# Resonant current through a double dot: limits and scaling

## Model and conventions

Two dots in series carry at most one excess electron. The states are $|0\rangle$ (empty), $|L\rangle$ and $|R\rangle$. Here $e>0$ is the elementary charge, and $I$ is $e$ times the electron flow from left to right. The detuning $\varepsilon$ and the coupling $t>0$ are energies; $\Gamma_L,\Gamma_R$ are rates.

$$H=\tfrac{\varepsilon}{2}\left(|L\rangle\langle L|-|R\rangle\langle R|\right)+t\left(|L\rangle\langle R|+|R\rangle\langle L|\right)$$

Premises:

- Large bias: the left lead is full and the right lead is empty at the dot levels. Electrons enter by $0\to L$ at rate $\Gamma_L$ and leave by $R\to0$ at rate $\Gamma_R$.
- Lead tunnelling is Markovian, with $\Gamma_L,\Gamma_R$ independent of energy.
- There is no other relaxation or dephasing.

With $\mathcal D[A]\rho=A\rho A^\dagger-\tfrac12\{A^\dagger A,\rho\}$,

$$\dot\rho=-\tfrac{i}{\hbar}[H,\rho]+\Gamma_L\mathcal D\big[|L\rangle\langle0|\big]\rho+\Gamma_R\mathcal D\big[|0\rangle\langle R|\big]\rho .$$

**Flavours.** Let each dot level have $g$ degenerate flavours, conserved in interdot tunnelling, with equal $t,\varepsilon,\Gamma_R$ and a filling rate $\gamma_L$ each. Summing the linear equations over flavours gives the same set for the summed $\rho_L,\rho_R,\rho_{LR}$, with $\Gamma_L=g\gamma_L$.

## Steady state

The components needed are

$$\dot\rho_0=-\Gamma_L\rho_0+\Gamma_R\rho_R,\qquad \dot\rho_R=-\Gamma_R\rho_R+\tfrac{2t}{\hbar}\,\mathrm{Im}\,\rho_{LR},$$

$$\dot\rho_{LR}=-\left(\tfrac{i\varepsilon}{\hbar}+\tfrac{\Gamma_R}{2}\right)\rho_{LR}+\tfrac{it}{\hbar}(\rho_L-\rho_R).$$

Setting $\dot\rho_{LR}=0$:

$$\rho_{LR}=\frac{it(\rho_L-\rho_R)}{\hbar\Gamma_R/2+i\varepsilon},\qquad \tfrac{2t}{\hbar}\mathrm{Im}\,\rho_{LR}=W(\rho_L-\rho_R),\qquad W=\frac{t^2\Gamma_R}{\varepsilon^2+\hbar^2\Gamma_R^2/4}.$$

Hence $\rho_0=\rho_R\Gamma_R/\Gamma_L$ and $\rho_L=\rho_R(1+\Gamma_R/W)$. Normalisation $\rho_0+\rho_L+\rho_R=1$ and $I=e\Gamma_R\rho_R$ give

$$\boxed{\frac{e}{I}=\frac1{\Gamma_L}+\frac2{\Gamma_R}+\frac1W},\qquad I=\frac{e\,t^2\,\Gamma_R}{\varepsilon^2+\hbar^2\Gamma_R^2/4+t^2(2+\Gamma_R/\Gamma_L)}.$$

Temperature does not appear: with the lead occupations fixed at 1 and 0, $I$ is independent of temperature if $t,\varepsilon,\Gamma_L,\Gamma_R$ are.

## Dimensional analysis

The five quantities $I/e,\Gamma_L,\Gamma_R,t/\hbar,\varepsilon/\hbar$ are all inverse times, so four ratios remain. With $r=\Gamma_R/\Gamma_L$, $x=t/\hbar\Gamma_R$, $y=\varepsilon/\hbar\Gamma_R$,

$$\frac{I}{e\Gamma_R}=\frac{x^2}{y^2+\tfrac14+(2+r)x^2}.$$

Scaling both rates and both energies by $\lambda$ scales $I$ by $\lambda$. As a function of detuning, the curves collapse onto one Lorentzian:

$$\frac{I(\varepsilon)}{I(0)}=\frac1{1+\varepsilon^2/w^2},\qquad w^2=\frac{\hbar^2\Gamma_R^2}{4}+(2+r)t^2,$$

with $w$ the half width at half maximum.

## One rule for the corrections

Split $e/I=A+B$ with $A$ dominant, and put $z=B/A$. Then

$$I=\frac eA\,\frac1{1+z}=\frac eA(1-z+\dots),\qquad z<1.$$

The leading term exceeds $I$ by the fraction $z$; the corrected form $(e/A)(1-z)$ falls below $I$ by the fraction $z^2$. The crossover is $z=1$, where the two asymptotes meet and $I$ is half their common value.

Define $D^2=\varepsilon^2+\hbar^2\Gamma_R^2/4$ and $\tau=2/\Gamma_R+1/W$.

| Limit | Leading $I$ | $z$ | Crossover |
|---|---|---|---|
| small $\varepsilon$ | $e\Gamma_Rt^2/w^2$ | $\varepsilon^2/w^2$ | $\varepsilon=\pm w$ |
| large $\varepsilon$ | $e\Gamma_Rt^2/\varepsilon^2$ | $w^2/\varepsilon^2$ | same |
| small $t$ | $eW=e\Gamma_Rt^2/D^2$ | $(2+r)t^2/D^2$ | $t=D/\sqrt{2+r}$ |
| large $t$ | $e\Gamma_L\Gamma_R/(2\Gamma_L+\Gamma_R)$ | $D^2/[(2+r)t^2]$ | same |
| small $\Gamma_L$ | $e\Gamma_L$ | $\Gamma_L\tau$ | $\Gamma_L=1/\tau$ |
| large $\Gamma_L$ | $e/\tau$ | $1/(\Gamma_L\tau)$ | same |

**Width.** Expanding the square root in $w$:

$$w\simeq\frac{\hbar\Gamma_R}2\left[1+\frac{2(2+r)t^2}{\hbar^2\Gamma_R^2}\right]\ (t\to0),\qquad w\simeq t\sqrt{2+r}\left[1+\frac{\hbar^2\Gamma_R^2}{8(2+r)t^2}\right]\ (t\to\infty).$$

The asymptotes cross at $t=\hbar\Gamma_R/(2\sqrt{2+r})$, which is the $t$ crossover of the table at $\varepsilon=0$.

## The drain rate: two opposite limits

$\Gamma_R$ empties the right dot but also damps the coherence. Collect its powers:

$$\frac eI=\frac a{\Gamma_R}+\frac1{\Gamma_L}+b\,\Gamma_R,\qquad a=2+\frac{\varepsilon^2}{t^2},\quad b=\frac{\hbar^2}{4t^2}.$$

- Small $\Gamma_R$: $I\simeq\dfrac{e\Gamma_R}{a}\left[1-\dfrac{\Gamma_R}{a\Gamma_L}\right]$.
- Large $\Gamma_R$: $I\simeq\dfrac{4et^2}{\hbar^2\Gamma_R}\left[1-\dfrac{4t^2}{\hbar^2\Gamma_L\Gamma_R}\right]$.

The current falls as $1/\Gamma_R$ in the second limit. The maximum lies where $a/\Gamma_R=b\Gamma_R$, which is also where the two leading terms cross:

$$\Gamma_R^*=\frac{2\sqrt{2t^2+\varepsilon^2}}{\hbar},\qquad \frac e{I^*}=\frac1{\Gamma_L}+\frac{\hbar\sqrt{2t^2+\varepsilon^2}}{t^2}.$$

Between the limits, $1/\Gamma_L$ is the largest of the three terms for $a\Gamma_L<\Gamma_R<1/(b\Gamma_L)$. This window exists if $\Gamma_L<1/\sqrt{ab}=2t^2/(\hbar\sqrt{2t^2+\varepsilon^2})$. Deep inside it, $I\simeq e\Gamma_L$.

**Order of limits.** Taking $t\to\infty$ first and then $\Gamma_R\to\infty$ gives $e\Gamma_L$; the reverse order gives 0 at the first step. The joint limit at fixed $q=t^2/(\hbar^2\Gamma_L\Gamma_R)$ connects them:

$$I\to e\Gamma_L\,\frac{4q}{1+4q}.$$

## Numbers: model bilayer graphene double dot

All parameters here are assumed: $g=$ 4 flavours, $\gamma_L=$ 5 × 10⁸ s⁻¹, $\Gamma_R=$ 10⁹ s⁻¹ and $t=$ 0.50 µeV. Thus $\Gamma_L=$ 2.00 × 10⁹ s⁻¹, $r=$ 0.500 and $\hbar\Gamma_R=$ 0.658 µeV.

**Bias premise.** Let the levels lie at least an assumed 0.5 meV inside the bias window, at an assumed 0.1 K. The lead occupations at the levels then differ from 1 and 0 by at most 6.33 × 10⁻²⁶.

**Resonance, $\varepsilon=0$.**

- The times $1/\Gamma_L$, $2/\Gamma_R$, $1/W$ are 0.500 ns, 2.00 ns and 0.433 ns. The drain term is the largest.
- The peak current is 54.6 pA, against a large-$t$ limit of 64.1 pA.
- The half width is $w=$ 0.856 µeV.
- The $t$ crossover is at 0.208 µeV, below the chosen $t$: the dot is on the strong-coupling side.
- The $\Gamma_L$ crossover is at 4.11 × 10⁸ s⁻¹, below the chosen $\Gamma_L$.
- Varying $\Gamma_R$ alone, the maximum is 67.8 pA at $\Gamma_R^*=$ 2.15 × 10⁹ s⁻¹. The window with $I\simeq e\Gamma_L$ would need $\Gamma_L<$ 1.07 × 10⁹ s⁻¹, so it is absent here.

How does the resonant current change when only the drain rate is varied? The plot shows the full $I$ and its two leading terms against $\Gamma_R$ at $\varepsilon=0$, with $t=$ 0.50 µeV and $\Gamma_L=$ 2.00 × 10⁹ s⁻¹ held fixed. The current rises along the small-$\Gamma_R$ term, peaks at $\Gamma_R^*$, where the two leading terms cross, and then falls towards the large-$\Gamma_R$ term.

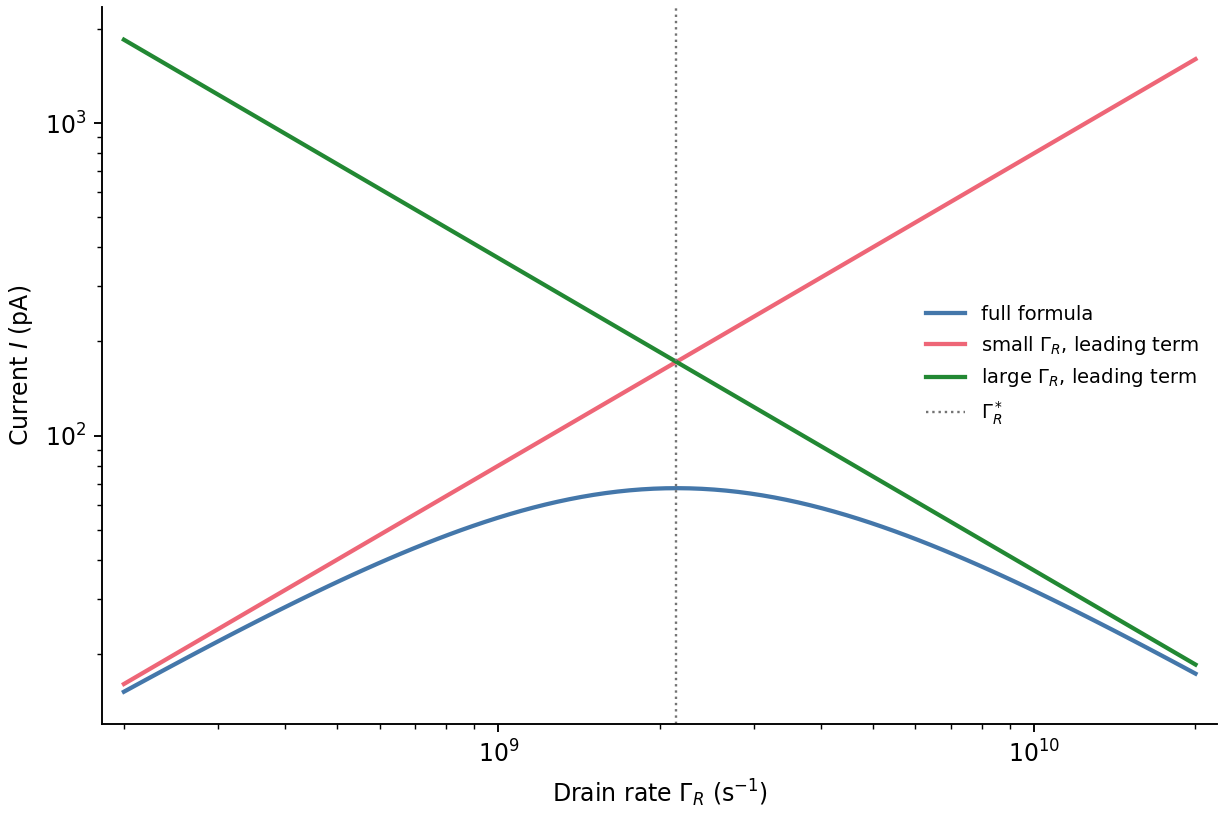

**Asymptotes against the full formula.** The couplings and the detuning in the first column are assumed; the other parameters stay as above. Currents are in pA.

| Case | Leading | With factor $1-z$ | Full |
|---|---|---|---|
| $t=$ 0.0500 µeV, $\varepsilon=0$ | 3.70 | 3.48 | 3.50 |
| $t=$ 2.00 µeV, $\varepsilon=0$ | 64.1 | 63.4 | 63.4 |
| $t=$ 0.500 µeV, $\varepsilon=$ 3.00 µeV | 4.45 | 4.09 | 4.12 |

In each row the leading value lies above the full current and the corrected value below it, as the fractions $z$ and $z^2$ require.